# Density matrices of the σ_g² determinant of H₂

## Problem

Two fixed protons A and B of H₂ are an assumed distance $R$ = 0.75 Å apart. The minimal basis holds one real, normalised 1s function on each proton,

$$a(\mathbf r)=\sqrt{k^3/\pi}\;e^{-k r_A},\qquad b(\mathbf r)=\sqrt{k^3/\pi}\;e^{-k r_B},\qquad k=\zeta/a_0,$$

with an assumed exponent $\zeta$ = 1.2 and the Bohr radius $a_0$ = 0.529177 Å. Both electrons occupy $\sigma_g\propto a+b$, with opposite spins.

1. Find the one-particle density matrix in the basis $(a,b)$, and check its idempotency and trace.
2. Find the pair density for one electron at A and the other at the bond midpoint M, for parallel and for antiparallel spins.
3. The determinant is replaced by $c\,|\sigma_g\bar\sigma_g\rangle-t\,|\sigma_u\bar\sigma_u\rangle$, with $\sigma_u\propto a-b$, $t$ = 0.1 and $c=\sqrt{1-t^2}$. By how much does idempotency fail, and what trace would the determinant formula give the pair density matrix?

**Conventions.** $x=(\mathbf r,\omega)$ joins position and spin, and $\int dx$ includes the spin sum. For a normalised $N$-electron state, Löwdin's normalisation is

$$\Gamma^{(p)}(x_1..x_p|x_1'..x_p')=\binom Np\int\Psi(x_1..x_p,x_{p+1}..x_N)\,\Psi^*(x_1'..x_p',x_{p+1}..x_N)\,dx_{p+1}..dx_N ,$$

so that $\Gamma^{(p)}$ has trace $\binom Np$.

## Solution, as comments in the margin

**Beside “γ is idempotent with trace N”.** The premise is that the occupied spin orbitals are orthonormal. With $\gamma(x,x')=\sum_{i=1}^N\chi_i(x)\chi_i^*(x')$,

$$\int\gamma(x,y)\gamma(y,x')\,dy=\sum_{ij}\chi_i(x)\,\delta_{ij}\,\chi_j^*(x')=\gamma(x,x'),\qquad \int\gamma(x,x)\,dx=N .$$

**Beside “the p-particle matrix is a determinant”.** Start at $p=N$. The product of $\Psi=(N!)^{-1/2}\det[\chi_i(x_j)]$ and its primed conjugate is a product of two determinants, hence the determinant of a matrix product:

$$\Psi\,\Psi'^*=\frac1{N!}\det[\gamma(x_j,x_k')]_{N\times N}.$$

Write $D_p$ for the $p\times p$ determinant of $\gamma$ values. Set $x_p'=x_p$ and integrate over $x_p$, permutation by permutation.

- If the permutation leaves $p$ in place, the factor $\int\gamma(x_p,x_p)dx_p=N$ splits off. These terms give $N D_{p-1}$.
- Otherwise $x_p$ links two factors, and idempotency contracts them to one $\gamma$. This removes $p$ from its cycle and reverses the sign of the permutation. Each permutation of the remaining $p-1$ labels arises $p-1$ times, because $p$ could have stood after any of them. These terms give $-(p-1)D_{p-1}$.

Therefore

$$\int D_p\,dx_p=(N-p+1)\,D_{p-1}.$$

Integrating from $N$ down to $p$ collects $1\cdot2\cdots(N-p)=(N-p)!$, and

$$\Gamma^{(p)}=\binom Np\frac{(N-p)!}{N!}D_p=\frac1{p!}\det[\gamma(x_j,x_k')]_{p\times p}.$$

At $p=1$ this confirms that $\gamma$ is the one-particle density matrix of $\Psi$.

**Beside “normalise σ_g”.** The overlap $S=\int ab\,d^3r$ is needed. Put $r_A+r_B=R\xi$ and $r_A-r_B=R\eta$, with volume element $\tfrac18R^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$. With $w=kR$,

$$S=\frac{w^3}{4}\int_1^\infty e^{-w\xi}\Big(2\xi^2-\frac23\Big)d\xi=e^{-w}\Big(1+w+\frac{w^2}{3}\Big).$$

Here $k$ = 2.27 Å⁻¹, so $w$ = 1.70 and $S$ = 0.669, both without units. Since $\int(a+b)^2d^3r=2+2S$, the orbital is $\sigma_g=(a+b)/\sqrt{2(1+S)}$.

**Beside “P² = P” (part 1).** For each spin, $\sigma_g(\mathbf r)\sigma_g(\mathbf r')=\sum_{\mu\nu}D_{\mu\nu}\,\mu(\mathbf r)\,\nu(\mathbf r')$, where $\mu,\nu$ run over $a,b$ and

$$\mathbf D=\frac1{2(1+S)}\begin{pmatrix}1&1\\1&1\end{pmatrix}.$$

All four elements equal 0.300. They have no unit, because the basis functions carry the length$^{-3/2}$. The integral over the intermediate point brings in the overlap matrix $\mathbf S$, so idempotency of the kernel reads $\mathbf{DSD}=\mathbf D$. Each element of $\mathbf{DSD}$ is $D_{aa}^2(2+2S)$ = 0.300, as required, whereas each element of $\mathbf D^2$ is 0.179. The trace is $\mathrm{tr}\,\mathbf{DS}=1$ per spin, hence 2 in all.

The spin-summed matrix $\mathbf P=2\mathbf D$ satisfies $\mathbf{PSP}=2\mathbf P$. The factor 2 comes from the spin sum; the spin-orbital $\gamma$ remains idempotent.

**Beside “the exchange term” (part 2).** For the two spin orbitals $\sigma_g\alpha$ and $\sigma_g\beta$,

$$\gamma(x,x')=\delta_{\omega\omega'}\,\sigma_g(\mathbf r)\sigma_g(\mathbf r').$$

At A the distances are $r_A=0$, $r_B=R$; at M both are $R/2$. Thus

$$\sigma_g^2(A)=\frac{k^3}{\pi}\frac{(1+e^{-w})^2}{2(1+S)},\qquad \sigma_g^2(M)=\frac{k^3}{\pi}\frac{4e^{-w}}{2(1+S)},$$

which are 1.56 Å⁻³ and 0.812 Å⁻³. The determinant formula with $p=2$, on its diagonal, is

$$\Gamma^{(2)}(x_1x_2|x_1x_2)=\tfrac12\big[\gamma(x_1,x_1)\gamma(x_2,x_2)-|\gamma(x_1,x_2)|^2\big].$$

| Spins at A and M | Direct term / Å⁻⁶ | Exchange term / Å⁻⁶ | Pair density / Å⁻⁶ |
|---|---|---|---|
| parallel (αα or ββ) | 0.631 | 0.631 | 0 |
| antiparallel (αβ or βα) | 0.631 | 0 | 0.631 |

The sum over all four spin assignments is $\sigma_g^2(A)\sigma_g^2(M)$ = 1.26 Å⁻⁶. Integrated over both positions, the same product $\sigma_g^2(\mathbf r_1)\sigma_g^2(\mathbf r_2)$ gives 1, the number of electron pairs.

**Beside “necessary and sufficient”.** Necessity was shown above. For sufficiency, let $\gamma$ belong to a normalised $N$-electron state and be idempotent. Its eigenvalues are then 0 or 1, and its trace $N$ makes exactly $N$ of them 1. Expand the state in determinants of the eigenfunctions of $\gamma$, with coefficients $C_I$. The eigenvalue of eigenfunction $m$ is

$$n_m=\sum_{I\ni m}|C_I|^2 .$$

If $n_m=1$, this partial sum exhausts the norm, so every determinant present contains $m$. One $N$-electron determinant contains all $N$ such functions, and the state is that determinant up to a phase.

**Beside “otherwise the formula fails” (part 3).** The two determinants differ in two spin orbitals, so integration over one electron removes their cross terms. In the basis $\sigma_g\alpha,\sigma_g\beta,\sigma_u\alpha,\sigma_u\beta$,

$$\gamma=\mathrm{diag}(c^2,c^2,t^2,t^2),\qquad \mathrm{tr}(\gamma-\gamma^2)=4c^2t^2 .$$

The failure is 0.0396, a pure number. The determinant formula would give the pair density matrix the trace

$$\tfrac12\big[(\mathrm{tr}\,\gamma)^2-\mathrm{tr}\,\gamma^2\big]=1+2c^2t^2,$$

which is 1.0198, whereas two electrons form 1 pair. For this state $\gamma$ therefore does not determine $\Gamma^{(2)}$ through the determinant formula.

The trace of the pair density matrix is plotted against the amplitude $t$, with $c=\sqrt{1-t^2}$ keeping the state normalised. The determinant formula agrees with the exact value 1 only at $t=0$ and $t=1$, where a single determinant remains. Between them it counts too many pairs, at most 3/2 when both determinants have equal weight, $t=1/\sqrt2$.

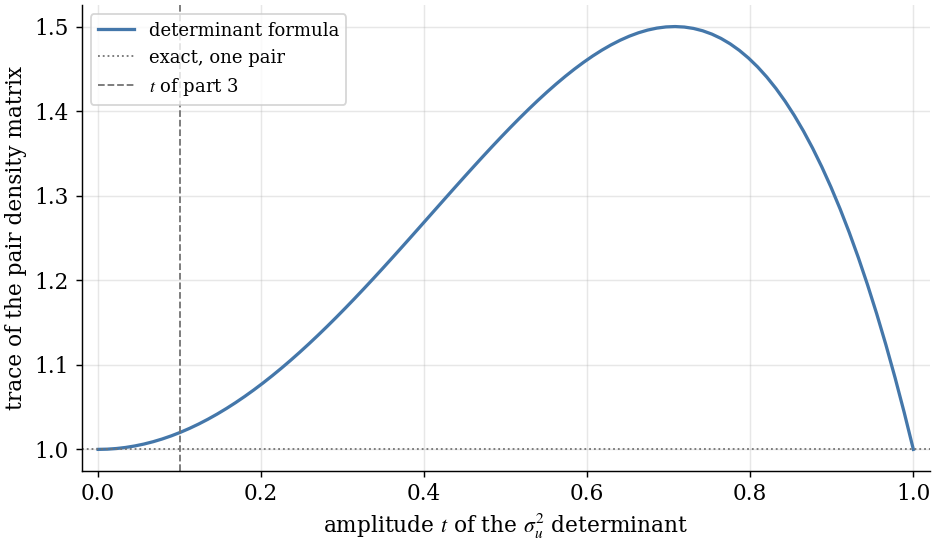

**Answers.** (1) All elements of $\mathbf D$ are 0.300, with $\mathbf{DSD}=\mathbf D$ and total trace 2. (2) The pair density is 0 for parallel spins and 0.631 Å⁻⁶ for each antiparallel assignment. (3) Idempotency fails by 0.0396 in the trace, and the determinant formula gives 1.0198 pairs.